## Strength gain from etching away an exponential damage layer

A glass interposer carries surface cracks left by machining. Hydrofluoric acid then removes a layer of thickness $e$ from the damaged face. The task is to find the probability that the face fails under a tensile stress $s$, and the strength gained by the etch.

### Conventions and result

Crack depth $a$ is measured from the current surface to the crack tip. Each crack lies normal to the tensile stress $s>0$, which is uniform over the face and over the depth of the cracks. The stress is that in the etched plate, so the change of plate thickness enters through $s$ itself. The stress intensity factor is

$$K = Y s\sqrt{a},$$

where the constant $Y$ contains any factor $\sqrt{\pi}$ and is the same for all cracks and all depths. The face fails as soon as one crack reaches $K\ge K_c$. A crack is therefore critical at stress $s$ if its depth is at least

$$h(s)=\frac{K_c^2}{Y^2s^2}.$$

The mechanical premises are these:

- Cracks do not interact, and they do not grow before $K$ reaches $K_c$.
- The etch lowers the plane surface by $e$ everywhere. Crack tips stay where they were and stay sharp, with the same $K_c$. A crack of initial depth $a_0>e$ is left with depth $a_0-e$, and a crack with $a_0\le e$ disappears.
- A face without cracks does not fail.

Before etching, the number of cracks on the stressed face follows a Poisson distribution of mean $N$, and their depths are independent and exponentially distributed with mean $q$. The failure probability after etching is then

$$\boxed{P(s,e)=1-\exp\!\left[-N\exp\!\left(-\frac{e}{q}-\frac{K_c^2}{Y^2 q\,s^2}\right)\right]}$$

### First derivation: counting cracks one by one

**One crack.** A crack of initial depth $a_0$ causes failure if its remaining depth $a_0-e$ is at least $h(s)$, that is, if $a_0\ge e+h$. For an exponential distribution of depths this has the probability

$$p=\int_{e+h}^{\infty}\frac{1}{q}\,e^{-a_0/q}\,da_0=\exp\!\left(-\frac{e+h}{q}\right).$$

**A fixed number of cracks.** If the face carries exactly $n$ cracks, it survives when none of them is critical. The depths are independent, so the survival probability is $(1-p)^n$.

**A random number of cracks.** The number $n$ has the probability $e^{-N}N^n/n!$. Averaging the survival probability over $n$ gives

$$1-P=\sum_{n=0}^{\infty}e^{-N}\frac{N^n}{n!}(1-p)^n
=e^{-N}\sum_{n=0}^{\infty}\frac{[N(1-p)]^n}{n!}
=e^{-N}e^{N(1-p)}=e^{-Np}.$$

Inserting $p$ and $h=K_c^2/(Y^2s^2)$ yields the boxed result.

**If the number is known.** Suppose instead that every face carries exactly $N$ cracks, with $N$ a whole number. The second step then gives the failure probability

$$P_{\text{fix}}=1-(1-p)^N .$$

The two forms can be compared by a bound. For $p\ge 0$,

$$1-p\le e^{-p}\le 1-p+\tfrac12p^2 .$$

For two numbers $x\ge y$ in the interval from 0 to 1,

$$x^N-y^N=(x-y)\sum_{k=0}^{N-1}x^{k}y^{N-1-k}\le N(x-y).$$

Setting $x=e^{-p}$ and $y=1-p$ gives

$$0\le P_{\text{fix}}-P\le \tfrac12Np^2 .$$

The double exponential thus belongs to a Poisson number of cracks, and for a fixed number it is a lower bound with an error of at most $Np^2/2$.

### Second derivation: a moving depth spectrum and a rising load

This route follows no individual crack. It describes the face by a depth spectrum $n(a,e)$: after removal of the thickness $e$, the mean number of cracks with depths between $a$ and $a+da$ is $n(a,e)\,da$. The statistical premises are that

- the numbers of cracks in disjoint depth intervals are independent, and
- the probability of finding at least one crack in a short interval $da$ is $n\,da+o(da)$.

The initial spectrum is

$$n(a,0)=\frac{N}{q}\,e^{-a/q}.$$

**Etching.** Consider the cracks with depths between $a_1$ and $a_2$, where $0<a_1<a_2$. When a further thickness $de$ is removed, all depths decrease by $de$. On average, $n(a_2,e)\,de$ cracks enter the interval from above and $n(a_1,e)\,de$ leave it below. Hence

$$\frac{\partial}{\partial e}\int_{a_1}^{a_2}n\,da=n(a_2,e)-n(a_1,e)=\int_{a_1}^{a_2}\frac{\partial n}{\partial a}\,da .$$

The interval is arbitrary, so

$$\frac{\partial n}{\partial e}=\frac{\partial n}{\partial a}.$$

Along a line $a+e=\text{const}$ the spectrum does not change, because there $dn/de=\partial n/\partial e-\partial n/\partial a=0$. Tracing the line back to $e=0$ gives $n(a,e)=n(a+e,0)$, or

$$n(a,e)=\frac{N}{q}\,e^{-e/q}\,e^{-a/q}.$$

The common shift maps disjoint intervals onto disjoint intervals, so the independence of the counts is preserved.

**Loading.** Now let the stress rise from zero, and let $S(s)$ be the probability that the face has survived up to $s$. This is the probability that no crack has a depth of $h(s)$ or more. When the stress rises by $ds$, the critical depth falls by

$$-dh=\frac{2K_c^2}{Y^2s^3}\,ds .$$

Survival to $s+ds$ requires survival to $s$ and, in addition, no crack in the newly critical interval of width $-dh$. The two conditions concern disjoint depth intervals and are independent. Therefore

$$S(s+ds)=S(s)\left[1-n(h(s),e)\,\frac{2K_c^2}{Y^2s^3}\,ds+o(ds)\right],$$

and the survival probability obeys

$$\frac{d\ln S}{ds}=-\frac{N}{q}\,e^{-e/q}\,\frac{2K_c^2}{Y^2s^3}\,
\exp\!\left(-\frac{K_c^2}{Y^2q\,s^2}\right).$$

**Starting value.** The probability of at least one crack deeper than $h$ cannot exceed the mean number of such cracks, which is $Ne^{-(e+h)/q}$. As $s\to0$, $h\to\infty$ and this number tends to zero. Hence $S\to1$.

**Integration.** The right-hand side is a total derivative, since

$$\frac{d}{ds}\exp\!\left(-\frac{K_c^2}{Y^2q\,s^2}\right)=\frac{2K_c^2}{Y^2q\,s^3}\exp\!\left(-\frac{K_c^2}{Y^2q\,s^2}\right).$$

The exponential on the left vanishes as $s\to0$. Integration from zero to $s$ gives

$$\ln S(s)=-N\exp\!\left(-\frac{e}{q}-\frac{K_c^2}{Y^2q\,s^2}\right),$$

and $P=1-S$ is the boxed result.

### What each route assumes

Both routes use the mechanical premises listed at the start. They differ in their statistical premises and in their treatment of the load.

| | First route | Second route |
|---|---|---|
| Number of cracks | Poisson distribution of mean $N$ | not specified separately |
| Depths | independent, exponential, mean $q$ | exponential mean spectrum |
| Independence | between individual cracks | between disjoint depth intervals |
| Etching | a shifted threshold for each crack | a transport equation for the spectrum |
| Load | the highest stress $s$ | a stress rising continuously from zero to $s$ |

The premises of the first route imply those of the second. To see this, divide the depth axis into disjoint intervals that a crack occupies with probabilities $p_i$, where $\sum_ip_i=1$, and let $n_i$ be the number of cracks in interval $i$. For numbers $z_i$ between 0 and 1, the average over depths and over the total number is

$$\left\langle\prod_i z_i^{n_i}\right\rangle
=\sum_{n=0}^{\infty}e^{-N}\frac{N^n}{n!}\Big(\sum_ip_iz_i\Big)^n
=\prod_i e^{Np_i(z_i-1)} .$$

The generating function factorises, so the counts $n_i$ are independent Poisson numbers with means $Np_i$. The probability of at least one crack in a short interval is $1-e^{-Np_i}=Np_i+o(p_i)$, as the second route requires. With a fixed total number this factorisation is lost: a crack found in one interval is missing from the others. The first route then still yields $P_{\text{fix}}$, while the second route does not apply.

### What the etch changes

The spectrum after etching has the same decay length $q$ as before. Its integral over all depths gives the mean number of remaining cracks,

$$N_e=N e^{-e/q}.$$

The etched face is therefore statistically equivalent to an unetched face with fewer cracks. Each surviving crack has become shallower by $e$, yet the mean depth of the survivors is again $q$, because the cracks that were shallower than $e$ have dropped out of the average.

The strength at a chosen failure probability $F$, with $0<F<1$, follows by solving $P(s_F,e)=F$. With $\Lambda=-\ln(1-F)$,

$$\frac{K_c^2}{Y^2s_F^2}=a_F-e,\qquad a_F=q\ln\frac{N}{\Lambda}.$$

For $N>\Lambda$ and $0\le e<a_F$ this gives

$$s_F(e)=\frac{K_c}{Y\sqrt{a_F-e}}=\frac{s_F(0)}{\sqrt{1-e/a_F}} .$$

An equivalent form is

$$\frac{1}{s_F^2(e)}=\frac{1}{s_F^2(0)}-\frac{Y^2}{K_c^2}\,e .$$

A plot of $1/s_F^2$ against the removed thickness is a straight line whose slope contains neither $N$, $q$ nor $F$. The length $a_F$ is the critical depth at the unetched strength $s_F(0)$. At $e=a_F$ the mean number of remaining cracks is $N_e=\Lambda$, so the probability that any crack remains is $1-e^{-\Lambda}=F$. From this thickness on, the failure probability stays below $F$ at every finite stress, and $s_F$ no longer exists within the model.

### Worked example: a model interposer

Take a model glass face with an assumed toughness $K_c=$ 0.7 MPa m$^{1/2}$, an assumed geometry factor $Y=$ 2, an assumed mean crack depth $q=$ 2 µm and an assumed mean crack number $N=$ 100. The numbers below are results of this model.

At a stress of 100 MPa the critical depth is $h=$ 12.2 µm. The table gives the mean number $Np$ of critical cracks and the failure probability $P$ at this stress, together with the median strength $s_{1/2}$, for which $\Lambda=\ln2$ and $a_{1/2}=$ 9.94 µm.

| $e$ (µm) | $Np$ | $P$ | $s_{1/2}$ (MPa) |
|---|---|---|---|
| 0 | 0.219 | 0.196 | 111 |
| 2 | 0.0805 | 0.0773 | 124 |
| 4 | 0.0296 | 0.0292 | 144 |
| 6 | 0.0109 | 0.0108 | 176 |

Equal steps in $e$ multiply $Np$ by equal factors, while the steps in median strength grow as $e$ approaches $a_{1/2}$. Removing 4 µm raises the median strength by 29.3 %.

Solving $P(s_F,e)=F$ for the median strength means finding where the curve of $P$ against $s$ crosses the line $P=1/2$, drawn here for several removed thicknesses $e$ at fixed $K_c=$ 0.7 MPa m$^{1/2}$, $Y=$ 2, $q=$ 2 µm and $N=$ 100. The crossing moves to higher stress as $e$ grows from zero to 6 µm. For $e=$ 12 µm, which exceeds $a_{1/2}$, the curve stays below the line and there is no median strength.

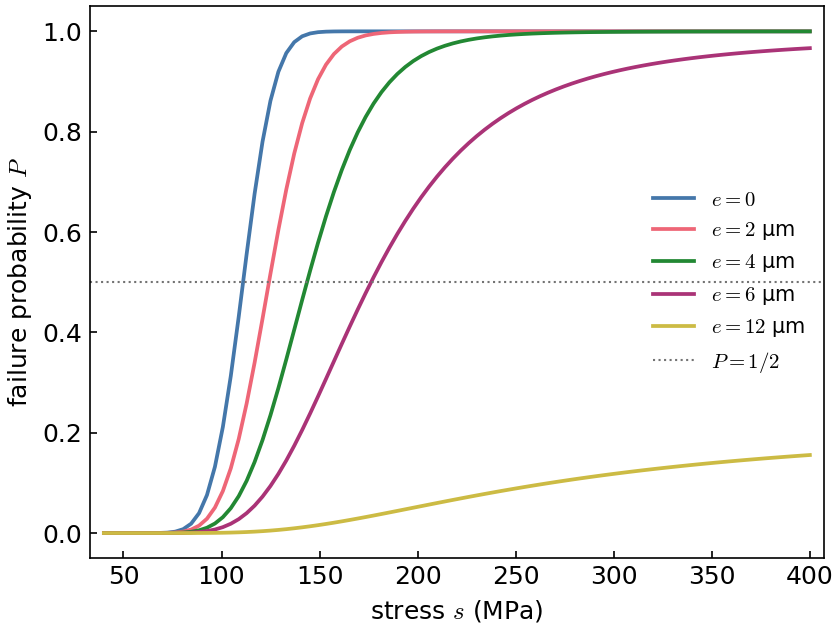

If every face carried exactly 100 cracks, the failure probability after removal of 4 µm would exceed the tabulated one by 4.26 × 10⁻⁶. The bound $Np^2/2$ is 4.38 × 10⁻⁶ in this case.

The thickness to be removed for a prescribed failure probability $F$ at stress $s$ follows from the same relation:

$$e=q\ln\frac{N}{-\ln(1-F)}-\frac{K_c^2}{Y^2s^2},$$

provided that the right-hand side is not negative. For $F=$ 0.001 at 100 MPa, the model requires $e=$ 10.8 µm.